# Hadamard lemma and commutators with operator functions

## 1. Premises and conventions

- $\mathcal H\neq\{0\}$ is a complex Hilbert space. A number in an operator equation stands for that multiple of the identity.
- In Sections 1–6 all operators are bounded. Section 7 extends the results to the oscillator.
- The operator norm obeys $\|XY\|\le\|X\|\,\|Y\|$, and the bounded operators are complete in it. Hence a series with a finite sum of norms converges, may be rearranged, and may be multiplied term by term by a bounded operator.
- $f(z)=\sum_{n\ge0}f_nz^n$ is an entire function, and $f(B)=\sum_n f_nB^n$. This series converges absolutely, since $\sum_n|f_n|\,\|B\|^n$ is finite. The same holds for the derivatives of $f$.

The commutator is $[A,B]=AB-BA$. Nested commutators are written

$$\mathrm{ad}_A(B)=[A,B],\qquad \mathrm{ad}_A^0(B)=B,\qquad \mathrm{ad}_A^{n+1}(B)=[A,\mathrm{ad}_A^n(B)].$$

Throughout, $C=[A,B]$.

Two tools are needed. First, adding and subtracting $XAY$ in $AXY-XYA$ gives the product rule

$$[A,XY]=[A,X]\,Y+X\,[A,Y].\tag{1}$$

Second, if $X$ and $Y$ commute, the binomial theorem applies to $(X+Y)^n$, and multiplying the exponential series gives $e^Xe^Y=e^{X+Y}$. In particular $e^{-A}$ is the inverse of $e^A$. Termwise differentiation in a complex parameter $s$ gives $\frac{d}{ds}e^{sA}=Ae^{sA}=e^{sA}A$.

## 2. The Hadamard lemma

**Claim.** For bounded $A$ and $B$,

$$e^{A}Be^{-A}=\sum_{n=0}^\infty\frac{\mathrm{ad}_A^n(B)}{n!}=B+[A,B]+\frac12[A,[A,B]]+\dots\tag{2}$$

**Step 1: expand the nested commutator.** Define left and right multiplication by $\mathcal L(X)=AX$ and $\mathcal R(X)=XA$. These maps commute, because $A(XA)=(AX)A$. Since $\mathrm{ad}_A=\mathcal L-\mathcal R$, the binomial theorem gives

$$\mathrm{ad}_A^n(B)=\sum_{k=0}^n\binom nk(-1)^k A^{n-k}BA^k.\tag{3}$$

**Step 2: multiply out the exponentials.**

$$e^ABe^{-A}=\sum_{j,k\ge0}\frac{(-1)^k}{j!\,k!}A^jBA^k.\tag{4}$$

The norms of the terms sum to at most $\|B\|e^{2\|A\|}$. The double series therefore converges absolutely and may be rearranged.

**Step 3: collect equal orders.** Group the terms with $j+k=n$ and use $1/(j!\,k!)=\binom nk/n!$. By (3), each group equals $\mathrm{ad}_A^n(B)/n!$. This proves (2).

Replacing $A$ by $sA$ gives the parameter form

$$B(s)\equiv e^{sA}Be^{-sA}=\sum_{n=0}^\infty\frac{s^n}{n!}\,\mathrm{ad}_A^n(B),\tag{5}$$

which converges for every complex $s$. Termwise differentiation shows that it solves $dB(s)/ds=[A,B(s)]$ with $B(0)=B$.

## 3. Commutators that close

**Termination.** If $\mathrm{ad}_A^{m+1}(B)=0$, all later nested commutators vanish, and (5) is a polynomial in $s$ of degree at most $m$. For $m=1$:

$$[A,C]=0\quad\Longrightarrow\quad e^{sA}Be^{-sA}=B+sC.\tag{6}$$

**Resummation.** Suppose that commutation with $A$ maps the span of finitely many operators $B_1,\dots,B_m$ into itself:

$$[A,B_i]=\sum_jT_{ij}B_j,$$

with a matrix $T$ of numbers. A second commutation gives $\sum_{j,k}T_{ij}T_{jk}B_k$, and by induction $\mathrm{ad}_A^n(B_i)=\sum_j(T^n)_{ij}B_j$. Insert this in (5):

$$e^{sA}B_ie^{-sA}=\sum_j\left(e^{sT}\right)_{ij}B_j.\tag{7}$$

The operator series has become the exponential of an $m\times m$ matrix. For a single operator,

$$[A,B]=\gamma B\quad\Longrightarrow\quad e^{sA}Be^{-sA}=e^{s\gamma}B.\tag{8}$$

If instead $[A,C]=\gamma^2B$ with a number $\gamma\neq0$, the even nested commutators are $\mathrm{ad}_A^{2k}(B)=\gamma^{2k}B$ and the odd ones are $\mathrm{ad}_A^{2k+1}(B)=\gamma^{2k}C$. Summing the two groups separately,

$$e^{sA}Be^{-sA}=B\cosh(s\gamma)+C\,\frac{\sinh(s\gamma)}{\gamma}.\tag{9}$$

For the Pauli matrices, with $\sigma_x\sigma_y=i\sigma_z$ and cyclic permutations, take $A=\sigma_z$ and $B=\sigma_x$. Then $C=2i\sigma_y$ and $[A,C]=4\sigma_x$, so $\gamma=2$ and

$$e^{s\sigma_z}\sigma_xe^{-s\sigma_z}=\sigma_x\cosh2s+i\sigma_y\sinh2s.$$

## 4. Commutator with a function

**Claim.**

$$[B,C]=0\quad\Longrightarrow\quad[A,f(B)]=C\,f'(B).\tag{10}$$

**Step 1: powers, with no condition on $C$.** For $n\ge1$,

$$[A,B^n]=\sum_{k=0}^{n-1}B^k\,C\,B^{n-1-k}.\tag{11}$$

For $n=1$ this is the definition of $C$. If it holds for $n$, then (1) gives $[A,B^{n+1}]=[A,B^n]B+B^nC$. The first part supplies the terms $k=0,\dots,n-1$ of the next sum, and the second supplies the term $k=n$.

**Step 2: use the premise.** If $C$ commutes with $B$, it can be moved to the left in each term of (11). The $n$ terms are then equal:

$$[A,B^n]=nCB^{n-1}.\tag{12}$$

**Step 3: sum the series.** Multiplication by $A$ from either side may be done term by term, and the constant $f_0$ commutes with $A$. Hence

$$[A,f(B)]=\sum_{n\ge1}f_n[A,B^n]=C\sum_{n\ge1}nf_nB^{n-1}=Cf'(B).$$

This proves (10). Since $C$ commutes with each power of $B$, the result also equals $f'(B)\,C$.

**The premise cannot be dropped.** Take $A=\sigma_x$, $B=\sigma_z$ and $f(z)=z^2$. Then $f(B)=1$, so $[A,f(B)]=0$. But $C=-2i\sigma_y$ does not commute with $B$, and $Cf'(B)=-4i\sigma_y\sigma_z=4\sigma_x\neq0$.

## 5. Conjugation of a function

**Claim.** With no condition on the commutators,

$$e^Af(B)\,e^{-A}=f\!\left(e^ABe^{-A}\right).\tag{13}$$

**Step 1: powers.** In a product of $n$ factors $e^ABe^{-A}$, each inner pair $e^{-A}e^A$ cancels. Therefore $(e^ABe^{-A})^n=e^AB^ne^{-A}$.

**Step 2: sum the series.** Multiply by $f_n$ and sum over $n$. The bounded factors $e^{\pm A}$ can be taken outside the sum, which proves (13).

Inserting $e^{-A}e^A$ between neighbouring factors shows in the same way that a product of different operators is conjugated factor by factor, with the order kept.

**Shift rule.** Combining (6) and (13),

$$[A,C]=0\quad\Longrightarrow\quad e^Af(B)\,e^{-A}=f(B+C).\tag{14}$$

If $C$ commutes with both $A$ and $B$, repeated use of (1) and (10) gives $\mathrm{ad}_A^n(f(B))=C^nf^{(n)}(B)$. The Hadamard series of $f(B)$ is then the Taylor series of $f(B+C)$ about $B$.

## 6. Product of two exponentials

Let $C$ commute with both $A$ and $B$, and put $G(s)=e^{sA}e^{sB}$. Differentiate, insert $e^{-sA}e^{sA}$ after $B$, and use (6):

$$G'(s)=\left(A+e^{sA}Be^{-sA}\right)G(s)=(A+B+sC)\,G(s).$$

Define $W(s)=e^{-s^2C/2}\,e^{-s(A+B)}\,G(s)$. The operators $C$ and $A+B$ commute with each other and with the first two exponentials. Differentiating those two factors therefore produces $-(A+B+sC)$ in front of $G$, which cancels the contribution of $G'$. Thus $W'(s)=0$ and $W(1)=W(0)=1$, that is,

$$e^Ae^B=e^{A+B}\,e^{C/2}.\tag{15}$$

## 7. Extension to the oscillator

### Canonical pairs are unbounded

Suppose that bounded operators obeyed $[A,B]=c$ with a number $c\neq0$. By (12), $[A,B^n]=ncB^{n-1}$. If $B^n$ vanished, so would $B^{n-1}$, and descending in $n$ would give $1=0$. So no power of $B$ vanishes. Taking norms,

$$n|c|\,\|B^{n-1}\|\le2\|A\|\,\|B\|\,\|B^{n-1}\|.$$

Then $n|c|\le2\|A\|\,\|B\|$ for every $n$, which is impossible. At least one member of a canonical pair is unbounded, and the convergence arguments above need a replacement.

### A common domain

Let $|n\rangle$, $n=0,1,2,\dots$, be an orthonormal basis, with

$$a|n\rangle=\sqrt n\,|n-1\rangle,\qquad a^\dagger|n\rangle=\sqrt{n+1}\,|n+1\rangle,\qquad N=a^\dagger a.$$

Acting on the basis gives $N|n\rangle=n|n\rangle$, $[a,a^\dagger]=1$ and $[N,a]=-a$. For $\psi=\sum_nc_n|n\rangle$ and $r\ge1$ define the norms

$$p_r(\psi)=\sum_n|c_n|\,r^n.$$

Let $\mathcal D$ be the set of vectors for which every $p_r$ is finite. It contains the basis and is therefore dense. Also $\|\psi\|\le p_1(\psi)$. A series of vectors whose norms $p_r$ have a finite sum for each $r$ converges in $\mathcal D$ and may be rearranged, because its coefficients form absolutely convergent sums.

Call $X$ *regular* if for each $r$ there are constants $K$ and $r'$ with $p_r(X\psi)\le Kp_{r'}(\psi)$ on $\mathcal D$. Such an operator maps $\mathcal D$ into itself and may be applied to these series term by term. Sums and products of regular operators are regular.

Call $A$ *admissible* if for each $r$ and each $\tau>0$ there are $K$ and $r'$ with

$$\sum_{k\ge0}\frac{\tau^k}{k!}\,p_r(A^k\psi)\le K\,p_{r'}(\psi).\tag{16}$$

The series for $e^{sA}$ then converges on $\mathcal D$ for every complex $s$ and defines a regular operator.

### Estimates

A product of $k$ factors, each equal to $a$, $a^\dagger$ or $1$, maps $|n\rangle$ to a multiple of one basis vector of index at most $n+k$. The coefficient is at most

$$\sqrt{\frac{(n+k)!}{n!}}=\sqrt{k!\binom{n+k}{k}}\le\sqrt{k!}\;2^{(n+k)/2}.$$

Every polynomial in $a$ and $a^\dagger$ is therefore regular. For a linear operator $Y=\mu a+\nu a^\dagger+\kappa$, with $\ell=|\mu|+|\nu|+|\kappa|$, expanding $Y^k$ gives

$$p_r(Y^k\psi)\le\left(\sqrt2\,r\ell\right)^k\sqrt{k!}\;p_{\sqrt2\,r}(\psi).$$

The series $\sum_kx^k/\sqrt{k!}$ converges for every $x$ by the ratio test, so $Y$ is admissible. For $N$, summing over $k$ first gives

$$\sum_k\frac{\tau^k}{k!}\,p_r(N^k\psi)=\sum_n|c_n|\,r^ne^{\tau n}=p_{re^\tau}(\psi),$$

so $N$ is admissible too.

### Transfer of the results

Let $A$ be admissible and $B$ a polynomial in $a$ and $a^\dagger$. Apply the estimates to the factors from left to right:

$$\sum_{j,k}\frac{p_r(A^jBA^k\psi)}{j!\,k!}\le K\sum_k\frac{p_{r'}(BA^k\psi)}{k!}\le KK'\sum_k\frac{p_{r''}(A^k\psi)}{k!}<\infty.$$

This replaces the norm bound in Step 2 of Section 2. The same estimate, factor by factor, covers any finite product of polynomials and exponentials of admissible operators. The algebraic steps are unchanged. Hence, on $\mathcal D$ and under their stated commutator conditions:

- (2) and (5)–(9) hold for admissible $A$ and polynomial $B$ or $B_i$.
- (10), (13) and (14) hold for such $A$ and $B$ when $f$ is a polynomial, and for $f(z)=e^{sz}$ when $B$ is admissible as well.
- (15) holds when $A$ and $B$ are linear in $a$ and $a^\dagger$.

## 8. The displacement operator

For a mode of mass $M$ and angular frequency $\omega$ define

$$Q=Q_0(a+a^\dagger),\qquad P=\frac{i\hbar}{2Q_0}(a^\dagger-a),\qquad Q_0=\sqrt{\frac{\hbar}{2M\omega}}.\tag{17}$$

From $[a,a^\dagger]=1$ follow $[Q,P]=i\hbar$ and $\langle0|Q^2|0\rangle=Q_0^2$. For real $\lambda$ define

$$D=e^{\lambda(a^\dagger-a)}=e^{-iPd/\hbar},\qquad d=2\lambda Q_0.$$

The exponent changes sign under the adjoint, so $D^\dagger=D^{-1}$ on $\mathcal D$. Thus $D$ preserves inner products and maps the dense set $\mathcal D$ onto itself. It extends to a unitary operator on $\mathcal H$.

Write $D^\dagger=e^A$ with $A=\lambda(a-a^\dagger)$. Then $[A,a]=[A,a^\dagger]=\lambda$, a number, and (6) gives

$$D^\dagger aD=a+\lambda,\qquad D^\dagger a^\dagger D=a^\dagger+\lambda.\tag{18}$$

By (17) and (14), for a polynomial or exponential $f$,

$$D^\dagger QD=Q+d,\qquad D^\dagger PD=P,\qquad D^\dagger f(Q)D=f(Q+d).\tag{19}$$

The mean of $Q$ in the normalised state $D\psi$ is therefore its mean in $\psi$ plus $d$.

Next apply (15) to the pair $\lambda a^\dagger$ and $-\lambda a$, whose commutator is $\lambda^2$:

$$D=e^{-\lambda^2/2}\,e^{\lambda a^\dagger}e^{-\lambda a}.$$

Since $a|0\rangle=0$ and $(a^\dagger)^n|0\rangle=\sqrt{n!}\,|n\rangle$,

$$\langle n|D|0\rangle=e^{-\lambda^2/2}\frac{\lambda^n}{\sqrt{n!}}.\tag{20}$$

For $D^\dagger$, replace $\lambda$ by $-\lambda$. Rule (10) gives $[a,e^{\lambda a^\dagger}]=\lambda e^{\lambda a^\dagger}$, so $D|0\rangle$ is an eigenvector of $a$ with eigenvalue $\lambda$, in agreement with (18).

## 9. A mode coupled to a defect

**Model premises.** A defect has two electronic states, g and e, coupled to one harmonic mode. The mode has the same frequency in both states and does not mix them. In state e a constant force $F_0$ acts on $Q$. With $E_v$ the electronic energy difference at $Q=0$,

$$H_g=\frac{P^2}{2M}+\frac12M\omega^2Q^2=\hbar\omega\left(N+\frac12\right),\qquad H_e=E_v+H_g-F_0Q.$$

The second form of $H_g$ follows by inserting (17).

**Equilibrium.** For a polynomial $V$, rule (10) gives $[P,V(Q)]=-i\hbar V'(Q)$. The force operator in state e is therefore

$$\frac i\hbar[H_e,P]=F_0-M\omega^2Q.$$

Its mean vanishes when the mean of $Q$ is $F_0/(M\omega^2)$. Choose this as the displacement $d$, and define the Huang–Rhys factor $S$:

$$d=\frac{F_0}{M\omega^2},\qquad\lambda=\frac{d}{2Q_0}=\frac{F_0Q_0}{\hbar\omega},\qquad S=\lambda^2.\tag{21}$$

The coupling term is then $-F_0Q=-\lambda\hbar\omega(a+a^\dagger)$.

**Diagonalisation.** With $A=\lambda(a-a^\dagger)$, rule (1) gives $[A,N]=\lambda(a+a^\dagger)$. Also $[A,a+a^\dagger]=2\lambda$. Hence

$$\mathrm{ad}_A(H_e)=\lambda\hbar\omega(a+a^\dagger)-2S\hbar\omega,\qquad\mathrm{ad}_A^2(H_e)=2S\hbar\omega,\qquad\mathrm{ad}_A^3(H_e)=0.\tag{22}$$

The series (2) stops after three terms, whatever the size of $\lambda$. The parts linear in $a+a^\dagger$ cancel, and the constants add to $-2S\hbar\omega+\frac12(2S\hbar\omega)=-S\hbar\omega$:

$$D^\dagger H_eD=E_v-S\hbar\omega+\hbar\omega\left(N+\frac12\right).\tag{23}$$

The vectors $D|n\rangle$ form a complete orthonormal set of eigenvectors of $H_e$. The relaxation energy is $S\hbar\omega=F_0^2/(2M\omega^2)$.

**Motion after a sudden excitation.** By (23), the propagator $U=e^{-iH_et/\hbar}$ equals $De^{-i\omega tN}D^\dagger$ up to a phase. Since $[N,a]=-a$, the resummed form (8) gives $e^{i\omega tN}ae^{-i\omega tN}=e^{-i\omega t}a$. Conjugate three times in succession, using (18) and $DaD^\dagger=a-\lambda$:

$$U^\dagger aU=D\left(e^{-i\omega t}a+\lambda\right)D^\dagger=e^{-i\omega t}(a-\lambda)+\lambda.$$

Add the adjoint and take the mean in the initial state $|0\rangle$:

$$\langle Q(t)\rangle=d\,(1-\cos\omega t).\tag{24}$$

**Optical lines.** Take the transition operator to be independent of $Q$ (Condon premise), and let each transition start from the lowest vibrational level of its electronic state. Define the weight of a line as the squared overlap of its vibrational states. Absorption leads from $|0\rangle$ to $D|n\rangle$, and emission from $D|0\rangle$ to $|n\rangle$. By (20), both have the weights

$$w_n=e^{-S}\frac{S^n}{n!}.\tag{25}$$

By (23), the photon energies are $E_0+n\hbar\omega$ in absorption and $E_0-n\hbar\omega$ in emission, where $E_0=E_v-S\hbar\omega$ is the zero-phonon energy.

Differentiate $\sum_nw_nz^n=e^{S(z-1)}$ once and twice at $z=1$. This gives $\langle n\rangle=S$ and $\langle n(n-1)\rangle=S^2$, so the variance of $n$ is $S$. The mean energies and the standard deviation of either band are

$$\bar E_{\rm abs}=E_v,\qquad\bar E_{\rm em}=E_v-2S\hbar\omega,\qquad\Delta E=\sqrt S\,\hbar\omega.\tag{26}$$

Since $w_n/w_{n-1}=S/n$, the weight is largest at $n=\lfloor S\rfloor$.

## 10. Numerical illustration: a model F centre in KCl

An F centre is an electron bound at an anion vacancy. In the rock-salt lattice of KCl the vacancy has six K⁺ neighbours at distance $a_L/2$. The lattice constant is $a_L$ = 6.29 Å (compiled value at 300 K, listed by Wikipedia).

In the model, each of these six ions moves outward by the same distance $u$, and the other ions are held fixed. The kinetic energy is $6\cdot\frac12m_K\dot u^2$. It equals $\frac12M\dot Q^2$ for $Q=\sqrt6\,u$ and $M=m_K$, with the given potassium mass $m_K$ = 39.1 amu.

Three parameters are assumed:

- the phonon energy $\hbar\omega$ = 12 meV;
- the outward force on the mode $F_0$ = 1.0 eV/Å;
- the vertical energy $E_v$ = 2.3 eV.

The results below rest on these assumptions and belong to the model.

| Quantity | Formula | Value |
|---|---|---|
| Zero-point amplitude | $Q_0=\sqrt{\hbar/(2M\omega)}$ | 0.0667 Å |
| Displacement parameter | $\lambda=F_0Q_0/(\hbar\omega)$ | 5.56 |
| Huang–Rhys factor | $S=\lambda^2$ | 30.9 |
| Shift of the mode | $d=2\lambda Q_0$ | 0.742 Å |
| Shift of each ion | $u=d/\sqrt6$ | 0.303 Å |
| Relative shift | $u/(a_L/2)$ | 9.64 % |
| Relaxation energy | $S\hbar\omega$ | 0.371 eV |
| Zero-phonon energy | $E_v-S\hbar\omega$ | 1.93 eV |
| Mean emission energy | $E_v-2S\hbar\omega$ | 1.56 eV |
| Standard deviation of a band | $\sqrt S\,\hbar\omega$ | 66.7 meV |

By (22), the three terms of the Hadamard series for $\langle0|D^\dagger H_eD|0\rangle$ are 2.306 eV, -0.742 eV and 0.371 eV. Their sum, 1.935 eV, is the lowest level of $H_e$.

By (25), the zero-phonon line has weight 3.7 × 10⁻¹⁴. The strongest line is $n$ = 30, with weight 0.0716. By (24), the mean outward displacement of each ion after a sudden excitation first reaches its maximum $2u$ = 0.606 Å at the time $\pi/\omega$ = 0.172 ps.

The photon energy $E$ selects the line $n=|E-E_0|/\hbar\omega$, and the figure shows the weights (25) against $E$ for $S$ = 30.9, $\hbar\omega$ = 12 meV and $E_v$ = 2.3 eV. The curves are envelopes, drawn with $\Gamma(n+1)$ in place of $n!$, on which the discrete lines lie at spacing $\hbar\omega$. Absorption and emission are mirror images about the zero-phonon energy $E_0$ = 1.93 eV, and their mean energies differ by $2S\hbar\omega$ = 0.742 eV, far more than the standard deviation of either band, 66.7 meV.

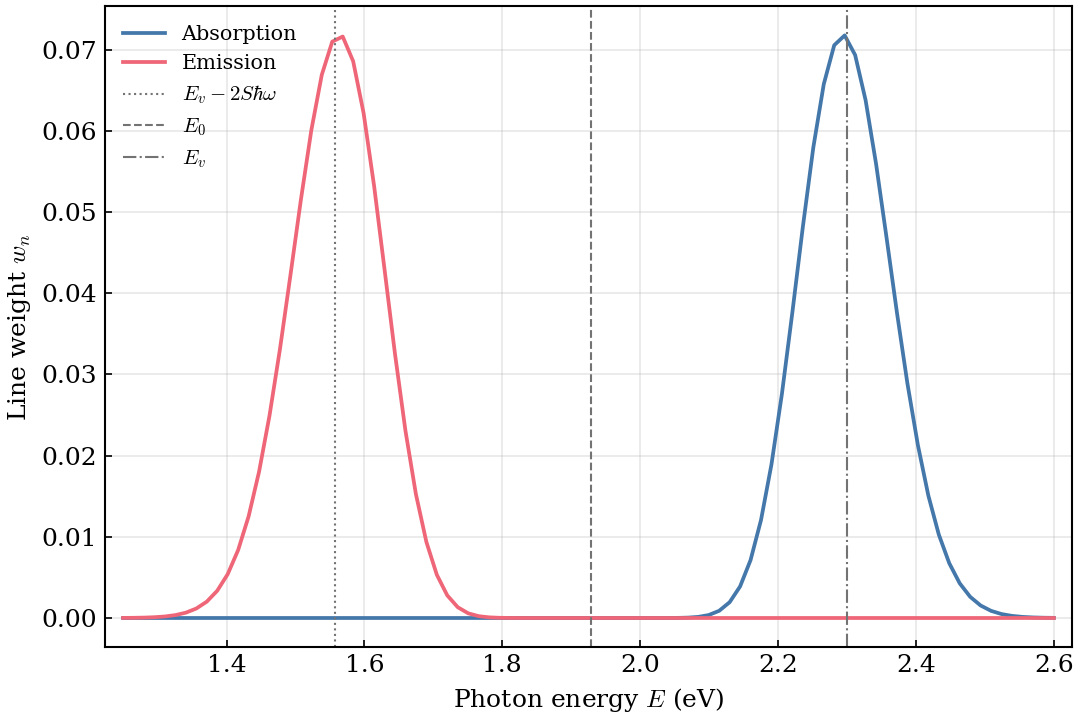

